# Loss of threading arms as a function of plastic strain

A threading arm that glides through a strained layer lays misfit dislocation behind it and sweeps out a strip in which it can meet a partner and annihilate. I derive the rate of each process from one set of premises and show that both are proportional to the glide speed. Eliminating that speed gives the arm density as an exponential function of the plastic strain.

## 1. Premises and conventions

I consider a laterally unbounded diamond-cubic layer of thickness $h$ on a thick (001) substrate. Miller indices refer to the cube axes, and $\hat{\mathbf z}$ points along [001] from the interface to the free surface. The misfit $f>0$ is the magnitude of the biaxial compressive strain of the unrelaxed layer. I count the plastic strain $\varepsilon_p$ as positive when it relieves the misfit, so the elastic strain has magnitude $f-\varepsilon_p$. Throughout, I restrict the treatment to the range $\varepsilon_p<f$, in which the layer is still compressed. Strains are small, and I use a single lattice constant $a$ for the slip geometry. The quantities $a$, $h$ and $f$ are independent of time and temperature.

A threading arm is the part of a dislocation that runs from the interface to the surface. I orient every arm upward, which fixes the sign of its Burgers vector $\mathbf b$. The number of arms per unit interface area is $N$, so a half-loop contributes two arms. The length of misfit dislocation per unit interface area is $\Lambda$. At $t=0$ I take $N=N_0>0$, $\Lambda=0$ and $\varepsilon_p=0$.

The model has six premises.

- **P1, slip geometry.** Arms glide on $\{111\}$ planes and have Burgers vectors of type $\frac a2\langle101\rangle$ inclined to the interface. An arm keeps its plane and its shape until it is removed. At $t=0$ all combinations of plane and Burgers vector are equally populated.
- **P2, common speed.** Every arm moves along the trace of its plane at the same speed $v(t)\ge0$, in the direction in which the mean misfit stress pushes it. No arm is pinned or blocked. The function $v(t)$ is bounded and piecewise continuous, and otherwise arbitrary.
- **P3, no sources.** No arms nucleate or multiply after $t=0$.
- **P4, capture.** The position of an arm is that of its surface end. Two arms with opposite Burgers vectors are both removed when their distance falls to the capture radius $r$. All other pairs pass each other unchanged. A removal leaves $\Lambda$ unchanged.
- **P5, mixing.** The arms are dilute, $\pi r^2N\ll1$, and I count binary encounters. Arms that approach each other are uncorrelated, so the density of such pairs is the product of the single-arm densities.
- **P6, constant radius.** The radius $r$ does not depend on time, temperature, strain or speed.

## 2. The sixteen classes of arms

The inclined Burgers vectors are the eight vectors

$$
\tfrac a2(\pm1,0,\pm1),\qquad \tfrac a2(0,\pm1,\pm1),
$$

each of length $b=a/\sqrt2$. The vector $\frac a2(1,0,1)$ is perpendicular to the normals $(1,1,-1)$ and $(1,-1,-1)$, and to neither of the other two $\{111\}$ normals. It therefore lies in two slip planes, whose traces on the interface run along $[1\bar10]$ and $[110]$. The other seven vectors follow from this one by fourfold rotations about $\hat{\mathbf z}$ and by reversal of sign. Each Burgers vector thus has two slip planes with perpendicular traces. I call a pair of Burgers vector and plane a class, and there are sixteen classes.

For a given plane, let $\boldsymbol\xi$ be a unit vector along the trace and let $\mathbf e=\hat{\mathbf z}\times\boldsymbol\xi$ be the unit vector in the interface perpendicular to it. The plane is inclined to the interface by an angle $\varphi$ with $\cos\varphi=1/\sqrt3$. Its unit normal $\mathbf n$ therefore has the in-plane part $\pm\mathbf e\sin\varphi$, with $\sin\varphi=\sqrt{2/3}$.

Both $\boldsymbol\xi$ and $\mathbf e$ have the form $(\pm1,\pm1,0)/\sqrt2$, while each inclined Burgers vector has a single in-plane Cartesian component, of magnitude $a/2$. Hence $|\mathbf b\cdot\boldsymbol\xi|=|\mathbf b\cdot\mathbf e|=a/(2\sqrt2)$. The first is the screw component of the misfit segment. The second is its edge component in the interface, which I call the relieving component:

$$
b_p=|\mathbf b\cdot\mathbf e|=\frac{a}{2\sqrt2}=\frac b2. \tag{1}
$$

To find the direction of glide I use the Peach–Koehler force $(\boldsymbol\sigma\mathbf b)\times d\mathbf l$ on a line element $d\mathbf l$. The mean stress in the layer is uniform and biaxial, $\boldsymbol\sigma=-\sigma_0(\mathbf 1-\hat{\mathbf z}\otimes\hat{\mathbf z})$, with $\sigma_0>0$ for compression. The force on a whole arm is then $(\boldsymbol\sigma\mathbf b)\times\mathbf D$, where $\mathbf D=h\hat{\mathbf z}+D_e\mathbf e+D_\xi\boldsymbol\xi$ joins the foot of the arm to its top. Since $\mathbf D\times\boldsymbol\xi=h\mathbf e-D_e\hat{\mathbf z}$, and since $\boldsymbol\sigma\mathbf b$ has no component along $\hat{\mathbf z}$, the force along the trace is

$$
F_\xi=(\boldsymbol\sigma\mathbf b)\cdot(\mathbf D\times\boldsymbol\xi)=-\sigma_0h\,\mathbf b\cdot\mathbf e. \tag{2}
$$

Its magnitude $\sigma_0hb_p$ is the same for all classes, which is consistent with the common speed of P2. Its sign reverses with $\mathbf b$, so arms with opposite Burgers vectors on parallel planes move in opposite directions.

## 3. The rate of annihilation

I follow one arm of class $i$ and view the arms of a partner class $j$, of density $N_j$, from its rest frame. They approach with a relative speed $g_{ij}$. By P4 they are captured on reaching a circle of radius $r$, and by P5 they arrive at that circle with their mean density. If $\psi$ is the angle between the outward normal of the circle and the upstream direction, the inward flux through the upstream half of the circle is

$$
\int_{-\pi/2}^{\pi/2}N_j\,g_{ij}\cos\psi\;r\,d\psi=2r\,g_{ij}N_j .
$$

This is the probability per unit time that the chosen arm is removed by class $j$. Summing over the partner classes and multiplying by $N_i$, I obtain

$$
\frac{dN_i}{dt}=-2rN_i\sum_j g_{ij}N_j . \tag{3}
$$

There is no gain term, by P3. Each encounter removes one arm from class $i$ and one from class $j$, and it appears once in the equation of each class. Both lost arms are therefore counted when I add the sixteen equations.

An arm with Burgers vector $\mathbf b$ has two partner classes, namely $-\mathbf b$ on each of its two slip planes. The partners on parallel planes move against it, by (2), so their relative speed is $2v$. The partners on the other plane move at right angles to it, so their relative speed is $\sqrt2\,v$.

Every class has the same two relative speeds. Equal populations $N_i=N/16$ thus give equal right-hand sides in (3), and the populations that start equal by P1 stay equal. The sum of the sixteen equations is

$$
\frac{dN}{dt}=-16\cdot2r\,\frac{N}{16}\,(2+\sqrt2)\,v\,\frac{N}{16},
$$

or

$$
\frac{dN}{dt}=-k\,r\,v\,N^2,\qquad k=\frac{2+\sqrt2}{8}. \tag{4}
$$

The pure number $k$ = 0.427 combines the width of the capture strip, the relative speeds and the fraction of arms that are eligible partners. It contains neither the speed nor the temperature.

## 4. The rate of plastic strain

An arm that advances by $dl$ lengthens its misfit segment by $dl$. Annihilation leaves the segments in place by P4, so

$$
\frac{d\Lambda}{dt}=Nv. \tag{5}
$$

To convert $\Lambda$ into strain I use the kinematics of slip. A slip $\mathbf b$ across an area $dA$ with normal $\mathbf n$ adds $\mathbf b\otimes\mathbf n\,dA/V$ to the mean plastic distortion of a volume $V$, with a sign set by the sense of the slip. I take a piece of the layer with interface area $S$, so that $V=Sh$. The advancing arm sweeps the area $dA=h\,dl/\sin\varphi$ of its inclined plane.

The factor $\sin\varphi$ cancels against the in-plane part of $\mathbf n$, and $h$ cancels against the volume. With relief counted as positive, the in-plane part of the added distortion is

$$
\frac{dl}{S}\left(b_p\,\mathbf e\otimes\mathbf e\pm\frac b2\,\boldsymbol\xi\otimes\mathbf e\right). \tag{6}
$$

The biaxial stress does no work on the second term, which is an in-plane shear. The arm moves in the direction in which the stress does positive work, so the first term has the relieving sign for every class.

The second term cancels between classes. On the plane $(1\bar11)$, for example, the vectors $\frac a2(1,0,-1)$ and $\frac a2(0,-1,-1)$ have the same component along $\mathbf e$ and opposite components along $\boldsymbol\xi$. The other three planes follow by rotation about $\hat{\mathbf z}$. Since all classes are equally populated and equally fast, the two signs occur with equal lengths of line.

Eight classes glide along $\pm[110]$ and eight along $\pm[1\bar10]$. Each of the two perpendicular arrays therefore holds the length $\Lambda/2$ per unit area. With $\mathbf e_1$ and $\mathbf e_2$ the vectors $\mathbf e$ of the two arrays, the sum of (6) over all segments is

$$
\frac\Lambda2\,b_p\,(\mathbf e_1\otimes\mathbf e_1+\mathbf e_2\otimes\mathbf e_2).
$$

The bracket is the unit tensor of the interface plane. The plastic strain is thus equibiaxial, and the stress keeps the form that I used in (2). Its magnitude and, by (5), its rate are

$$
\varepsilon_p=\frac{b_p\Lambda}{2},\qquad \frac{d\varepsilon_p}{dt}=\frac{Nv\,b_p}{2}. \tag{7}
$$

The factor $1/2$ expresses the sharing of the line length between the two arrays.

## 5. Eliminating time and speed

I introduce the distance that a surviving arm has glided,

$$
L(t)=\int_0^t v(t')\,dt' ,
$$

which is finite at finite times by P2. If the speed depends on $\varepsilon_p$, on $N$ or on the temperature, $v(t')$ means its value along the actual history.

As long as $N>0$, equation (4) is equivalent to $d(1/N)/dt=krv$. The product $kr$ is constant by P6, so integration gives

$$
N=\frac{N_0}{1+krN_0L}. \tag{8}
$$

The denominator is finite, so $N$ does remain positive and the step is justified. I insert (8) into (7) and substitute $dL=v\,dt$:

$$
\varepsilon_p=\frac{b_p}{2}\int_0^L\frac{N_0\,dL'}{1+krN_0L'}=\frac{b_p}{2kr}\,\ln(1+krN_0L). \tag{9}
$$

The argument of the logarithm is $N_0/N$, by (8). Solving for $N$ gives the result:

$$
\boxed{\,N=N_0\exp\!\left(-\frac{2kr\,\varepsilon_p}{b_p}\right)=N_0\,e^{-\varepsilon_p/\varepsilon_*},\qquad \varepsilon_*=\frac{b_p}{2kr}\,} \tag{10}
$$

I can also read (10) as a conservation law. Equations (4) and (7) give

$$
\frac{d}{dt}\left(\ln N+\frac{\varepsilon_p}{\varepsilon_*}\right)=-krvN+\frac{2kr}{b_p}\,\frac{Nvb_p}{2}=0 .
$$

This step involves no division by $v$, so it covers intervals in which the arms stand still. Both $N$ and $\varepsilon_p$ are continuous where $v$ jumps, so the bracket also keeps its value across a sudden change of temperature.

Under P1 to P6, then, and as long as $\varepsilon_p<f$, all velocity laws and all temperature histories move the layer along one curve in the plane of $\varepsilon_p$ and $N$. They decide how far along that curve the layer has travelled at a given time. Three further consequences follow.

First, the surviving fraction $N/N_0$ at a given plastic strain is independent of $N_0$. By (9), a larger initial density reaches that strain after a proportionally shorter glide distance, which leaves the product $N_0L$ in (8) unchanged.

Second, the mean spacing of the lines in either array is $d=2/\Lambda=b_p/\varepsilon_p$. The result can therefore be written $N=N_0\exp(-2kr/d)$, so the loss is set by the ratio of the capture radius to the misfit spacing.

Third, every halving of $N$ costs the same plastic strain $\varepsilon_*\ln2$. By (8), the glide distance needed to go from $N$ to $N/2$ is $1/(krN)$, which doubles from one halving to the next.

## 6. The roles of P6 and P3

To isolate the role of P6, I keep the rate laws (4) and (7) but let the radius be $r_1$ in a first annealing step and $r_2$ in a second. Let the steps end at the plastic strains $\varepsilon_1$ and $\varepsilon_2$. The conservation law holds within each step with its own radius, so the final density obeys

$$
\ln\frac{N_0}{N}=\frac{2k}{b_p}\left[r_1\varepsilon_1+r_2(\varepsilon_2-\varepsilon_1)\right].
$$

A second history that reaches the same $\varepsilon_2$ through the intermediate strain $\varepsilon_1'$ ends at a density $N'$ with

$$
\ln\frac{N'}{N}=\frac{2k}{b_p}\,(r_2-r_1)(\varepsilon_1'-\varepsilon_1). \tag{11}
$$

The final density is thus independent of how the strain is divided between the steps if and only if $r_1=r_2$.

To isolate the role of P3, I restore a constant $r$ and add to (4) a source $J(t)\ge0$. It feeds all classes equally with arms that initially carry no misfit length, so that (7) is unchanged. The terms in $v$ cancel as before and leave

$$
\frac{d}{dt}\left(Ne^{\varepsilon_p/\varepsilon_*}\right)=J\,e^{\varepsilon_p/\varepsilon_*}\ge0 .
$$

With such a source, (10) is a lower bound on the density at a given plastic strain. I set $J=0$ again in what follows.

## 7. The end point and the time dependence

To place the layer on the curve (10) at a given time, I need a driving force and a velocity law. I add the premises that the layer is linearly elastic with biaxial modulus $M$ and that a misfit segment has the energy $E_L$ per unit length. Both are constants, independent of temperature and line spacing. The stress is $\sigma_0=M(f-\varepsilon_p)$, and the energy of the layer and its misfit lines per unit area is

$$
W=Mh\,(f-\varepsilon_p)^2+E_L\Lambda .
$$

The net force on an arm is the energy released per unit length of line laid down. With $d\varepsilon_p/d\Lambda=b_p/2$ from (7), it is

$$
F=-\frac{dW}{d\Lambda}=Mhb_p\,(\varepsilon_\infty-\varepsilon_p),\qquad \varepsilon_\infty=f-\frac{E_L}{Mhb_p}. \tag{12}
$$

This equals the magnitude of the force (2) less the line energy. I take the layer thick enough that $\varepsilon_\infty>0$.

For any velocity law in which the arms stop when $F$ vanishes, $\varepsilon_p$ cannot pass $\varepsilon_\infty$. Equation (10) then puts a floor under the density:

$$
N\ge N_\infty=N_0e^{-A},\qquad A=\frac{\varepsilon_\infty}{\varepsilon_*}. \tag{13}
$$

As a definite family of velocity laws I assume

$$
v=u(T)\left(1-\frac{\varepsilon_p}{\varepsilon_\infty}\right)^m,\qquad u(T)=u_1\exp\!\left[-\frac{Q}{k_B}\left(\frac1T-\frac1{T_1}\right)\right], \tag{14}
$$

with an integer $m\ge1$. The speed is proportional to $F^m$. Here $u_1$ is the speed in the unrelaxed layer at a reference temperature $T_1$, $Q$ is an activation energy and $k_B$ is Boltzmann's constant.

I write $y=\varepsilon_p/\varepsilon_*$ and insert (10) and (14) into (7). Since $b_p/(2\varepsilon_*)=kr$, this gives

$$
\frac{dy}{dt}=krN_0\,u(T)\,e^{-y}\left(1-\frac yA\right)^m .
$$

The variables separate, and the temperature history collects into one dimensionless exposure $\theta$:

$$
\theta\equiv krN_0\int_0^t u\big(T(t')\big)\,dt'=\int_0^y\frac{e^{y'}\,dy'}{(1-y'/A)^m}. \tag{15}
$$

The substitution $w=A-y'$ turns the right-hand side into $A^me^A\int_{A-y}^{A}w^{-m}e^{-w}\,dw$. The exponential integrals $E_m(z)=\int_1^\infty s^{-m}e^{-zs}\,ds$ satisfy $\int_z^\infty w^{-m}e^{-w}\,dw=z^{1-m}E_m(z)$ for $z>0$, as the substitution $w=zs$ shows. Therefore

$$
\theta=A^me^A\left[(A-y)^{1-m}E_m(A-y)-A^{1-m}E_m(A)\right]. \tag{16}
$$

The integrand in (15) is positive and at least $1/(1-y'/A)$, whose integral $-A\ln(1-y/A)$ diverges as $y\to A$. Each finite $\theta$ thus has a single root $y<A$, and the floor (13) is approached but not reached in finite time.

## 8. Numerical illustration: a two-step anneal

I take a model layer that stands for Si$_{1-x}$Ge$_x$ on silicon, with $x$ = 0.1 and $h$ = 500 nm. It is held at 700 °C for 600 s and then at 900 °C for 60 s, with instantaneous changes of temperature. The first temperature is the reference $T_1$ in (14), and I call the second $T_2$.

All the parameters in the following table are assumed, so the results belong to the model and not to the real alloy.

| Assumed parameter | Value |
|---|---|
| Lattice constant $a$ | 0.54 nm |
| Misfit per unit germanium fraction, $f/x$ | 0.04 |
| Biaxial modulus $M$ | 180 GPa |
| Line energy $E_L$ | 30 eV/nm |
| Capture radius $r$ | 150 nm |
| Initial arm density $N_0$ | 10⁷ cm⁻² |
| Reference speed $u_1$ | 500 nm/s |
| Activation energy $Q$ | 2 eV |

The misfit is $f$ = 0.400 %, and (1) gives $b_p$ = 0.191 nm. The diluteness parameter $\pi r^2N_0$ is 0.00707, and it decreases as arms are lost, so the density condition of P5 holds throughout.

Equation (10) gives the decay strain $\varepsilon_*$ = 0.149 %, and (12) gives the limiting strain $\varepsilon_\infty$ = 0.372 %. Their ratio is $A$ = 2.49, and the floor (13) is $N_\infty$ = 8.25 × 10⁵ cm⁻². A tenfold reduction of the density needs the plastic strain $\varepsilon_*\ln10$ = 0.343 %, which lies below $\varepsilon_\infty$. A hundredfold reduction needs twice that strain, which exceeds the whole misfit, so no anneal of this model layer achieves it.

The speed factor $u(T_2)$ is 58.3 times $u_1$. The first step contributes 1.92 to the exposure $\theta$, and the second, though shorter, contributes 11.2. I solve (16) for $y$ with the two assumed exponents $m=1$ and $m=2$. The density then follows from (10) and the glide distance from (9).

| Law | State | $\theta$ | $\varepsilon_p$ (%) | $L$ (mm) | $N$ (cm⁻²) |
|---|---|---|---|---|---|
| $m=1$ | after the first step | 1.92 | 0.136 | 0.233 | 4.01 × 10⁶ |
| $m=1$ | after both steps | 13.1 | 0.283 | 0.888 | 1.50 × 10⁶ |
| $m=2$ | after the first step | 1.92 | 0.120 | 0.193 | 4.47 × 10⁶ |
| $m=2$ | after both steps | 13.1 | 0.235 | 0.598 | 2.07 × 10⁶ |

At equal times the quadratic law has relaxed less strain and retains more arms than the linear law. All four states lie on the one line $\ln(N/N_0)=-\varepsilon_p/\varepsilon_*$.

The exposures of the two steps add in (15), so reversing their order leaves the final state unchanged under either law. With the linear law, the same final state also results from a single hold of 4100 s at 700 °C.

With the quadratic law, the final strain of the linear law requires the exposure $\theta$ = 34.7, by (16). The layer reaches it if I lengthen the step at 900 °C from 60 s to 176 s. Each route that ends at the final strain of the linear law relieves 70.8 % of the misfit, and by (10) each leaves 15.0 % of the initial arms, a density of 1.50 × 10⁶ cm⁻².

The density falls ever more slowly toward the floor $N_\infty$ under both laws, and the quadratic law passes through the same densities as the linear law, only later. The curves give $N$ from (10) and (16) against the duration of the step at 900 °C, with the assumed parameters and the first step of 600 s at 700 °C held fixed. They cross the level 1.50 × 10⁶ cm⁻² at 60 s and 176 s, where the two laws have produced the same plastic strain.

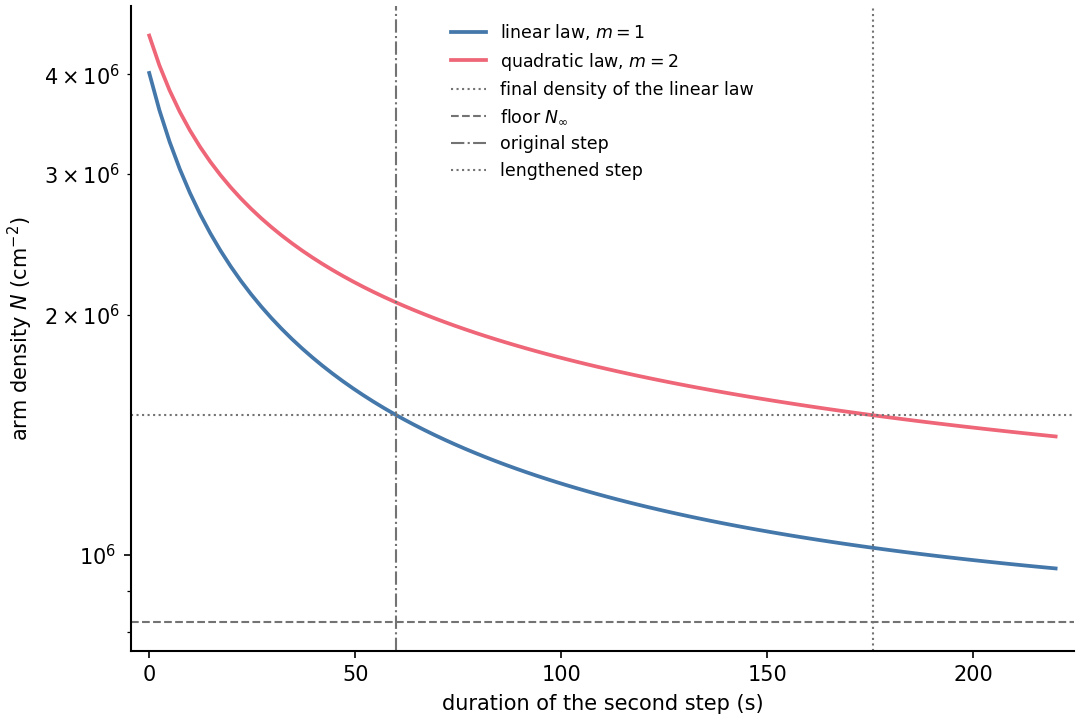

